# One charge sheet gives both limits of field-induced second harmonic

Take a p-type silicon MOS capacitor in depletion, with acceptor density $N$. Depth $z$ runs from the oxide interface into the silicon, and time dependence is $e^{-i\omega t}$. In the depletion approximation the static field is

$$F(z)=F_0\left(1-\frac zW\right),\quad 0<z<W,\qquad F_0=\frac{qNW}{\varepsilon},\qquad \psi_s=\frac{F_0W}{2},$$

where $\psi_s$ is the surface potential and $\varepsilon$ the static permittivity.

Count the field-induced source in the silicon alone, to first order in $F$. Let the pump be undepleted, and the optical constants and effective $\chi^{(3)}$ uniform.

**Predict:** which phase does light from depth $z$ carry back to the interface?

The pump enters twice, giving $e^{2ik_z(\omega)z}$. The harmonic returns, giving $e^{ik_z(2\omega)z}$. The reflected amplitude is therefore proportional to $\chi^{(3)}A$, with

$$A=\int_0^W F(z)e^{iKz}\,dz,\qquad K=2k_z(\omega)+k_z(2\omega),\qquad \operatorname{Im}K>0.$$

## The smallest model

Put all the acceptor charge into one sheet at $z=W/2$.

**Predict:** what field does this leave?

It is $F_0$ above the sheet and zero below. Both $F_0$ and $\psi_s$ are unchanged. Hence

$$A_1=F_0\int_0^{W/2}e^{iKz}\,dz=\frac{iF_0}{K}\left(1-e^{iKW/2}\right).$$

At fixed $K$:

- **Thin layer**, $W\to0$: $A_1/(F_0W)\to 1/2$, so the leading amplitude is $F_0W/2=\psi_s$.
- **Thick layer**, $W\to\infty$ at fixed $F_0$: the exponential decays and $A_1\to iF_0/K$.

One sheet gives both limits.

## Spread the charge

**Predict:** what changes when the charge fills the layer evenly?

A sheet at depth $d$ with the full charge gives $(iF_0/K)(1-e^{iKd})$. Uniform doping averages this over $0<d<W$:

$$A=\frac1W\int_0^W\frac{iF_0}{K}\left(1-e^{iKd}\right)dd
=F_0\left[\frac iK+\frac{1-e^{iKW}}{K^2W}\right].$$

This is the general result for the linear field. Factoring out $e^{iKW/2}$ shows the difference from one sheet:

$$A=\frac{iF_0}{K}\left[1-e^{iKW/2}\,\frac{\sin(KW/2)}{KW/2}\right].$$

The sine quotient describes the spread of the charge. It tends to 1 for a thin layer. For a thick layer its product with the exponential, $(e^{iKW}-1)/(iKW)$, vanishes. Both limits survive.

## Put in numbers

Let $N$ be 10¹⁸ cm⁻³, the pump wavelength $\lambda$ be 800 nm and the angle of incidence $\theta$ from air (index 1) be 45°. The static dielectric constant is 11.7 (300 K, compiled by the Ioffe Institute). The complex refractive indices are assumed: $n_\omega$ = 3.7 + 0.01i and $n_{2\omega}$ = 5.6 + 0.3i. Then

$$W=\sqrt{\frac{2\varepsilon\psi_s}{qN}},\qquad
K=\frac{4\pi}{\lambda}\left(\sqrt{n_\omega^2-\sin^2\theta}+\sqrt{n_{2\omega}^2-\sin^2\theta}\right),$$

so $K$ = (0.144 + 0.00491i) nm⁻¹ in this model.

**Predict:** at which surface potential does one sheet overestimate $|A|$ by the larger factor?

| $\psi_s$ (V), also the thin-layer value | $W$ (nm) | One sheet, $\lvert A_1\rvert$ (V) | Uniform charge, $\lvert A\rvert$ (V) | Thick-layer value, $F_0/\lvert K\rvert$ (V) |
|---|---|---|---|---|
| 0.2 | 16.1 | 0.185 | 0.168 | 0.172 |
| 0.8 | 32.2 | 0.608 | 0.413 | 0.345 |

The ratio $|A_1|/|A|$ rises from 1.10 to 1.47, so the answer is the higher potential. There, the uniform-charge amplitude lies between its thick-layer and thin-layer values.

The amplitude magnitude is plotted against surface potential for both charge distributions, together with the thin-layer and thick-layer values, at fixed $N$ = 10¹⁸ cm⁻³, $\lambda$ = 800 nm and $\theta$ = 45°, with the optical constants above. Both models start along the thin-layer line, but the uniform-charge curve bends away from it sooner and crosses the thick-layer curve.

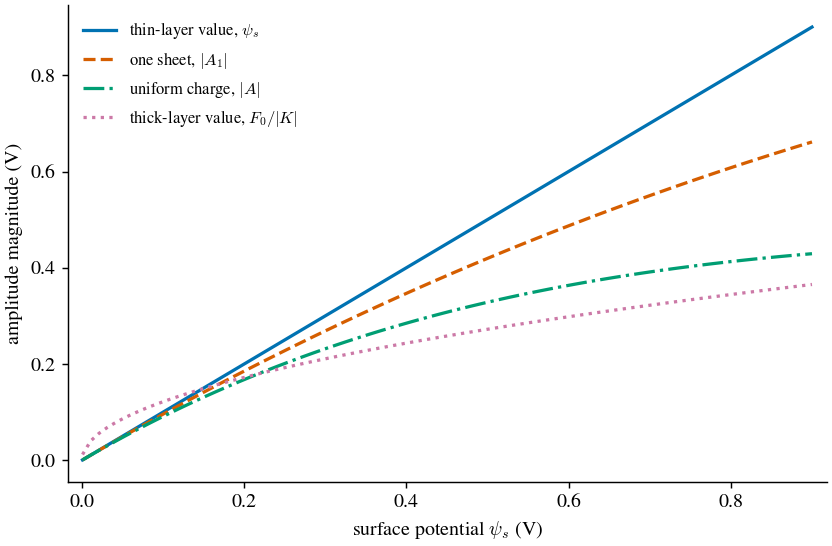

